# What three dopant enhancements reveal about interstitial fractions

## Model, conventions and readings

A model silicon wafer carries thin buried layers of aluminium, phosphorus and antimony. It is annealed at 900 °C while a silicide forms at its surface. In the model this surface leaves a surplus of vacancies over self-interstitials, each measured relative to its own equilibrium concentration. The premises are:

- Each dopant A moves by pairing with interstitials (AI) or with vacancies (AV), and by no other path.
- Pairs are dilute and in local equilibrium with substitutional dopants and defects.
- Temperature is constant and the Fermi level stays at its intrinsic value, so all pairing constants and pair diffusivities are constant.
- At each moment the defect concentrations are uniform across a layer and the same for all dopants.

Pairing equilibrium gives $C_{AI}=K_{AI}C_AC_I$ and $C_{AV}=K_{AV}C_AC_V$. With pair diffusivities $d_{AI}$ and $d_{AV}$, the dopant diffusivity is

$$D_A=d_{AI}K_{AI}C_I+d_{AV}K_{AV}C_V .$$

An asterisk marks defect equilibrium at the same temperature. The interstitial fraction is the share of equilibrium diffusion carried by interstitials:

$$f_A=\frac{d_{AI}K_{AI}C_I^*}{D_A^*},\qquad 1-f_A=\frac{d_{AV}K_{AV}C_V^*}{D_A^*}.$$

Let $s_I$ and $s_V$ be the time averages of $C_I/C_I^*$ and $C_V/C_V^*$ over the anneal, and let $e_A$ be the time average of $D_A/D_A^*$. Dividing by $D_A^*$ and averaging gives

$$e_A=f_As_I+(1-f_A)s_V=s_V+f_A(s_I-s_V).\tag{1}$$

The enhancement $e_A$ can be read from profiles. Each layer obeys $\partial C/\partial t=D_A(t)\,\partial^2C/\partial x^2$. Multiplying by the squared distance from the layer's centre and integrating by parts twice, with the profile vanishing at both ends, gives a variance that grows as $d\sigma^2/dt=2D_A(t)$. Hence $e_A$ is the variance growth under the silicide-forming surface divided by the growth in an equally long anneal at defect equilibrium.

The exercise supplies these model readings:

| Dopant | Enhancement $e$ |
|---|---:|
| phosphorus | 0.7 |
| aluminium | 1.3 |
| antimony | 3.1 |

The aim is the interstitial fraction of aluminium.

## A wrong attempt

**The argument in this section is wrong, and so is its answer.**

There are three readings and three unknown fractions, so the readings must fix the fractions. Equation (1) is a straight line in $f$. It runs from $s_V$ at $f=0$ to $s_I$ at $f=1$. Since vacancies are in surplus, the largest reading marks the vacancy end and the smallest marks the interstitial end:

$$s_V=e_{Sb},\qquad s_I=e_P.\tag{2, wrong}$$

Solving equation (1) for aluminium then gives

$$f_{Al}=\frac{e_{Sb}-e_{Al}}{e_{Sb}-e_P}.$$

The attempt reports $f_P=1$, $f_{Sb}=0$ and $f_{Al}=$ 0.750. It presents all three as absolute fractions obtained from the enhancements alone.

## The symptom

Suppose the same wafer also holds an arsenic layer that meets the same premises, with a model reading $e_{As}=$ 2.1. If three enhancements fix three fractions, then phosphorus, aluminium and arsenic must serve as well as the first trio. Arsenic now has the largest reading of the three, so the same recipe sets $s_V=e_{As}$ and yields

$$f_{Al}=\frac{e_{As}-e_{Al}}{e_{As}-e_P}.$$

This is 0.571, whereas the first trio gave 0.750. The aluminium layer, its reading and the temperature are unchanged. By definition $f_{Al}$ depends on equilibrium properties of aluminium in the wafer, and not on which other dopant is chosen for comparison.

Arsenic shows the same conflict. The second trio assigns it $f_{As}=0$, while the endpoints from the first trio assign it 0.417. The recipe therefore contradicts itself without any change in the data.

## The faulty line

The fault is line (2). From equation (1),

$$e_{Sb}-s_V=f_{Sb}(s_I-s_V),\qquad e_P-s_I=-(1-f_P)(s_I-s_V).$$

For $s_I\ne s_V$, line (2) is therefore equivalent to assuming $f_{Sb}=0$ and $f_P=1$. Two of the three reported fractions were inserted by hand, and the third inherits their error.

The count of unknowns was also wrong. Three readings give three equations, but the unknowns are $f_P$, $f_{Al}$, $f_{Sb}$, $s_I$ and $s_V$: five in all. The remaining freedom can be written down. For any numbers $\alpha$ and $\beta\ne0$, replace every fraction by

$$f'=\alpha+\beta f$$

and the supersaturations by

$$s_V'=s_V-\frac{\alpha}{\beta}(s_I-s_V),\qquad s_I'=s_V+\frac{1-\alpha}{\beta}(s_I-s_V).$$

Then $s_I'-s_V'=(s_I-s_V)/\beta$, and

$$s_V'+f'(s_I'-s_V')=s_V+f(s_I-s_V).$$

Every enhancement keeps its value. The choice $\alpha=1$, $\beta=-1$ even exchanges the roles of interstitials and vacancies, so the readings by themselves do not tell which defect is in surplus. That information entered as a premise about the surface.

### Would a recombination law close the gap?

Suppose, as an additional premise for this test, that the averages satisfy $s_Is_V=1$. There are now four equations for five unknowns. Pick any $s_V\ge e_{Sb}$, set $s_I=1/s_V$, and solve equation (1) for each fraction:

$$f=\frac{s_V-e}{s_V-1/s_V}.$$

Because $e_Pe_{Sb}>1$ for these readings, $1/s_V$ lies below $e_P$, and all three fractions lie between 0 and 1. The choice $s_V=e_{Sb}$ gives $f_{Al}=$ 0.648; the choice $s_V=2e_{Sb}$ gives 0.811. Both reproduce the three readings, so this law does not fix the fractions either.

## The mended derivation

### Step 1: extract what the readings determine

Write equation (1) for three dopants A, B and C and subtract the equation for C:

$$e_A-e_C=(f_A-f_C)(s_I-s_V),$$

$$e_B-e_C=(f_B-f_C)(s_I-s_V).$$

If $s_I\ne s_V$ and $f_B\ne f_C$, division gives

$$\boxed{\frac{e_A-e_C}{e_B-e_C}=\frac{f_A-f_C}{f_B-f_C}}\tag{3}$$

The supersaturations have cancelled. Recombination may change $s_I$ and $s_V$, but it does not change this ratio while the two averages differ. If they are equal, all enhancements coincide and the left side becomes $0/0$.

Equation (3) says that the points $(f,e)$ of all dopants lie on one straight line. It fixes the relative position of a dopant between two others, not the position of the origin or the length of the scale.

With A = Al, B = P and C = Sb, define

$$\rho=\frac{e_{Al}-e_{Sb}}{e_P-e_{Sb}}.$$

The readings give $\rho=$ 0.750. This is the number that the wrong attempt called $f_{Al}$. It is the relative position of aluminium between antimony and phosphorus.

Permuting the three dopants adds no information. For example, the relative distance from phosphorus to aluminium is

$$\frac{f_P-f_{Al}}{f_P-f_{Sb}}=1-\rho,$$

which follows from $\rho$ itself.

### Step 2: supply two anchors

Two fractions from an independent source set the origin and the scale. Let the assumed model anchors be $f_P=$ 0.9 and $f_{Sb}=$ 0.05. Equation (3) then becomes

$$f_{Al}=(1-\rho)f_{Sb}+\rho f_P,\tag{4}$$

so that $f_{Al}=$ 0.688. This value belongs to the model and depends on its assumed anchors.

### Step 3: recover the defect environment

The anchors also determine the slope $\Delta=s_I-s_V$ and both ends of the line:

$$\Delta=\frac{e_P-e_{Sb}}{f_P-f_{Sb}},\qquad s_V=e_{Sb}-f_{Sb}\Delta,\qquad s_I=e_P+(1-f_P)\Delta.$$

The results are $s_I=$ 0.418 and $s_V=$ 3.24. Interstitials are below equilibrium and vacancies above it.

Step 3 turns the anchors $f_P=$ 0.9 and $f_{Sb}=$ 0.05 into the full line of equation (1), plotted here together with the line of the wrong attempt for the same three readings. The two lines have different ends and slopes, so they meet the aluminium reading $e_{Al}=$ 1.3 at different fractions: 0.688 on the mended line and 0.750 on the wrong one.

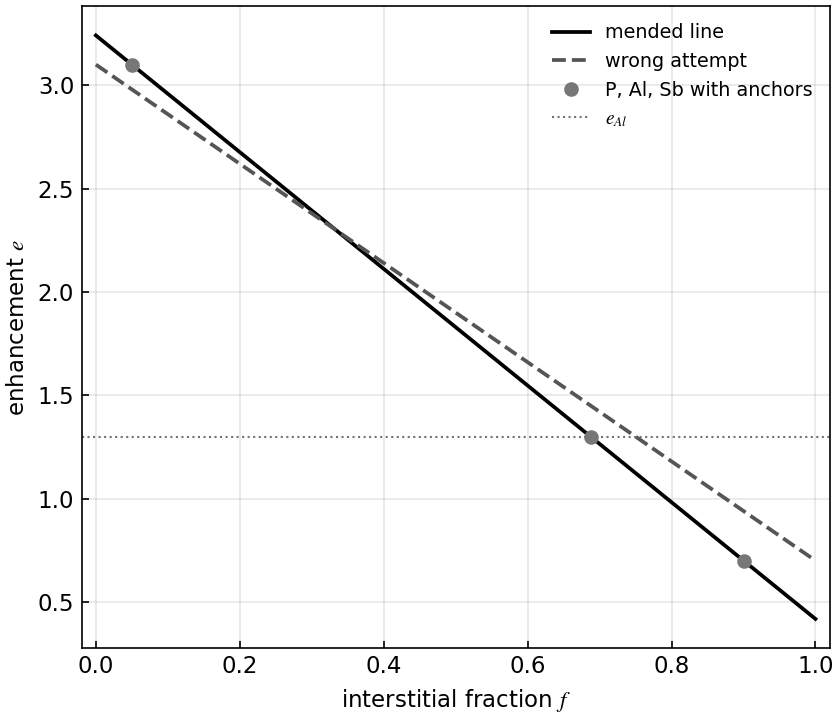

### Step 4: repeat the test that exposed the fault

Applying equation (3) to arsenic with the same anchors gives $f_{As}=$ 0.404. Now leave antimony out and use phosphorus and arsenic as the two anchors for aluminium:

$$f_{Al}=f_{As}+\frac{e_{Al}-e_{As}}{e_P-e_{As}}(f_P-f_{As}).$$

This returns 0.688, in agreement with step 2. The choice of comparison dopant no longer matters, because arsenic enters with its own fraction instead of an imposed zero.

## What can be said without anchors

The three readings still limit $f_{Al}$ when the vacancy surplus $s_V>s_I$ is known. Solve equation (1) for aluminium:

$$f_{Al}=\frac{s_V-e_{Al}}{s_V-s_I}.$$

The condition $f_{Sb}\ge0$ requires $s_V\ge e_{Sb}$, and $f_P\le1$ requires $s_I\le e_P$. Since $s_I\ge0$,

$$f_{Al}\ge1-\frac{e_{Al}}{s_V}\ge1-\frac{e_{Al}}{e_{Sb}}.$$

The lower bound is 0.581. It is reached at $s_I=0$ and $s_V=e_{Sb}$. Since $s_I\le e_P<e_{Al}$, the fraction stays below 1, and it approaches 1 as $s_V$ grows without limit. Thus the enhancements and the sign of the surplus give an interval for aluminium, not a single value.

## Size of the error

| Quantity | Wrong attempt | Mended result | Wrong minus mended |
|---|---:|---:|---:|
| $f_P$ | 1 | 0.9 | 0.100 |
| $f_{Al}$ | 0.750 | 0.688 | 0.0625 |
| $f_{Sb}$ | 0 | 0.05 | −0.0500 |
| $s_I$ | 0.7 | 0.418 | 0.282 |
| $s_V$ | 3.1 | 3.24 | −0.141 |

The aluminium fraction is too large by 9.1 percent of its mended value. The inferred interstitial supersaturation is too large by a factor of 1.68. Subtracting equation (4) from the wrong answer $\rho$ explains the aluminium error:

$$f_{Al}^{\text{wrong}}-f_{Al}=\rho(1-f_P)-(1-\rho)f_{Sb}.$$

The two anchor errors enter with opposite signs, so they partly cancel for aluminium. A plausible aluminium value is therefore no proof that the anchors are right.

The error matters when the fractions are transferred to another process step. Take a second model surface at the same temperature with assumed averages $s_I=$ 4 and $s_V=$ 0.3. Equation (1) predicts:

| Dopant | $e$ from wrong fractions | $e$ from mended fractions |
|---|---:|---:|
| aluminium | 3.08 | 2.84 |
| antimony | 0.300 | 0.485 |

The wrong fractions overstate the variance growth of aluminium and understate that of antimony. For antimony the prediction is 0.619 times the mended one, because the small interstitial share that was set to zero is multiplied by a large $s_I$.

For given readings, equation (4) also shows how uncertain anchors affect the result:

$$\delta f_{Al}=\rho\,\delta f_P+(1-\rho)\,\delta f_{Sb}.$$

Here the phosphorus anchor carries the weight 0.750 and the antimony anchor the weight 0.250. An improved value of $f_P$ therefore tightens $f_{Al}$ more than an equal improvement in $f_{Sb}$.